MARGIN COMMENTS: TWO ENERGIES FROM ONE SET OF THRESHOLD SHIFTS

[1. The problem]
A model p-channel transistor for automotive use is stressed at one fixed gate field. The threshold shifts below, made for this exercise and rounded as data are, were read at two temperatures.

Time | 175 °C | 125 °C
10 s | 9.4 mV | 6.9 mV
10000 s | 30.3 mV | 21.5 mV

The logarithm of each reading has an independent error of standard deviation σ = 0.02, rounding included. Times and temperatures carry no error. Find the diffusing species, the activation energy at fixed time, and the factor by which the time to a fixed shift grows from 175 °C to 125 °C.

[2. "Bond breaking and healing balance"]
Let N be the areal density of broken Si–H bonds, N₀ that of the initial bonds, and H the atomic hydrogen concentration at the interface. For N ≪ N₀, balance means k_f N₀ = k_r N H, so
H = G/N, with G = k_f N₀/k_r.
The shift is taken proportional to N, with a factor independent of temperature.

[3. "Hydrogen diffuses away"]
The oxide is an initially empty half-space. A flux J(s) entering it gives the surface concentration
∫₀ᵗ J(s) ds/√(πD(t − s)).
Try N = A tⁿ. For atomic H, J = dN/dt. The substitution s = t u^(1/n) turns the integral into
A g tⁿ⁻¹ᐟ²/√D, where g = ∫₀¹ du/√(π(1 − u^(1/n))) = Γ(n + 1)/Γ(n + 1/2).
Equating this to G/(A tⁿ) requires n − 1/2 = −n. Hence
n = 1/4 and A² = G√D/g.

[4. "For H₂ the exponent changes"]
Now let 2H ⇌ H₂ be in equilibrium at the interface, with H₂ = K₂H². Let all released hydrogen be stored and transported as H₂, with diffusivity D₂. One molecule carries the hydrogen of two broken bonds, so its flux is half of dN/dt:
A g tⁿ⁻¹ᐟ²/(2√D₂) = K₂G²/(A²t²ⁿ).
The powers of t agree for n = 1/6, and
A³ = 2K₂G²√D₂/g.

[5. "The activation energies combine"]
Write k_f, k_r, D, D₂ and K₂ as temperature-independent prefactors times exp(−E_i/kT), with energies E_f, E_r, E_D, E_D2 and E_K. N₀ is also independent of temperature. Define E = −∂ln N/∂(1/kT) at fixed t. The roots in A² and A³ divide the exponents:
H: E = (E_f − E_r)/2 + E_D/4
H₂: E = 2(E_f − E_r)/3 + E_K/3 + E_D2/6.
At fixed N, tⁿ exp(−E/kT) is constant, so t ∝ exp(+Q/kT) with Q = E/n:
H: Q = 2(E_f − E_r) + E_D
H₂: Q = 4(E_f − E_r) + 2E_K + E_D2.

[6. "Fit the slope"]
Let y₁, y₂ be the logarithms of the early and late readings at 175 °C, and y₃, y₄ those at 125 °C. Put L = ln(t_late/t_early) and b = 1/kT(cold) − 1/kT(hot). Least squares for ln(shift) = constant + n ln t − E/kT gives
n = (y₂ − y₁ + y₄ − y₃)/(2L)
E = (y₁ + y₂ − y₃ − y₄)/(2b).
Four independent errors enter each sum with coefficients ±1, so
σ_n = σ/L and σ_E = σ/b.
The products of coefficients sum to zero, so the errors of n and E are uncorrelated.

The data give n = 0.167 ± 0.0029. This is within one standard error of 1/6, while 1/4 lies 29 standard errors away. Of the two models, the data select H₂. They also give E = 0.100 ± 0.0062 eV.

"Fit the slope" is illustrated by the threshold shift against stress time, with n fixed at 1/6 for H₂ and the prefactor fitted to the two readings at each temperature. The H₂ curves pass close to all four readings. The curve for atomic H, with n = 1/4 and drawn through the early reading at 175 °C, rises to 52.9 mV at 10000 s, where the reading is 30.3 mV.

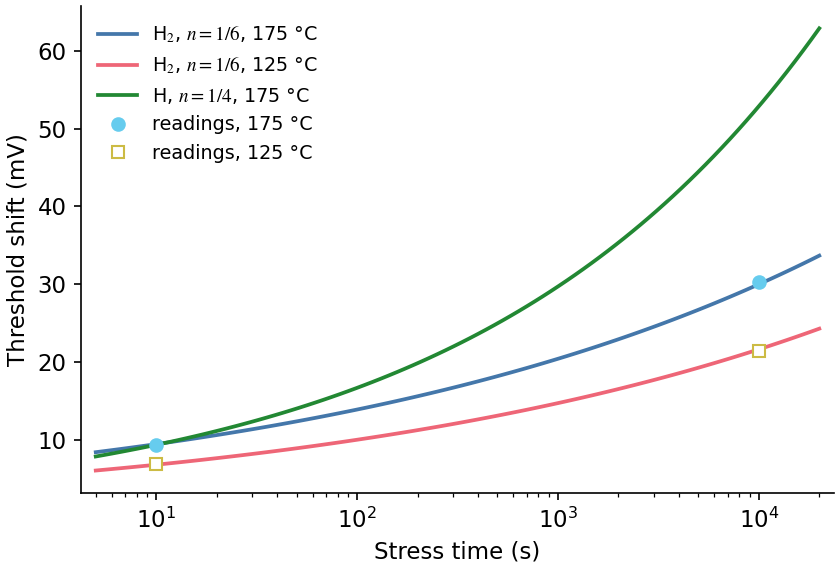

[7. "Divide by n"]
With the fitted n, to first order in the errors,
(σ_Q/Q)² = (σ_E/E)² + (σ_n/n)²,
so Q = 0.601 ± 0.038 eV. Once H₂ is adopted, n = 1/6 is fixed and the second term drops out: Q = 6E = 0.602 ± 0.037 eV.

The time to a fixed shift then grows by exp(6bE) = 7.08. Since bσ_E = σ, the logarithm of this factor has error 6σ, whatever the two temperatures. The one-standard-deviation range is 6.28 to 7.98.

[8. "Extract the reaction energy"]
The shifts contain E_f, E_r and E_K through the sum W = 2(E_f − E_r) + E_K, the energy of 2 Si–H → 2 Si• + H₂. They cannot separate its parts. Suppose an independent calculation, also made for the exercise, gives E_D2 = 0.40 ± 0.04 eV. Then
W = 3E − E_D2/2, σ_W² = 9σ_E² + σ_D2²/4,
and W = 0.101 ± 0.027 eV.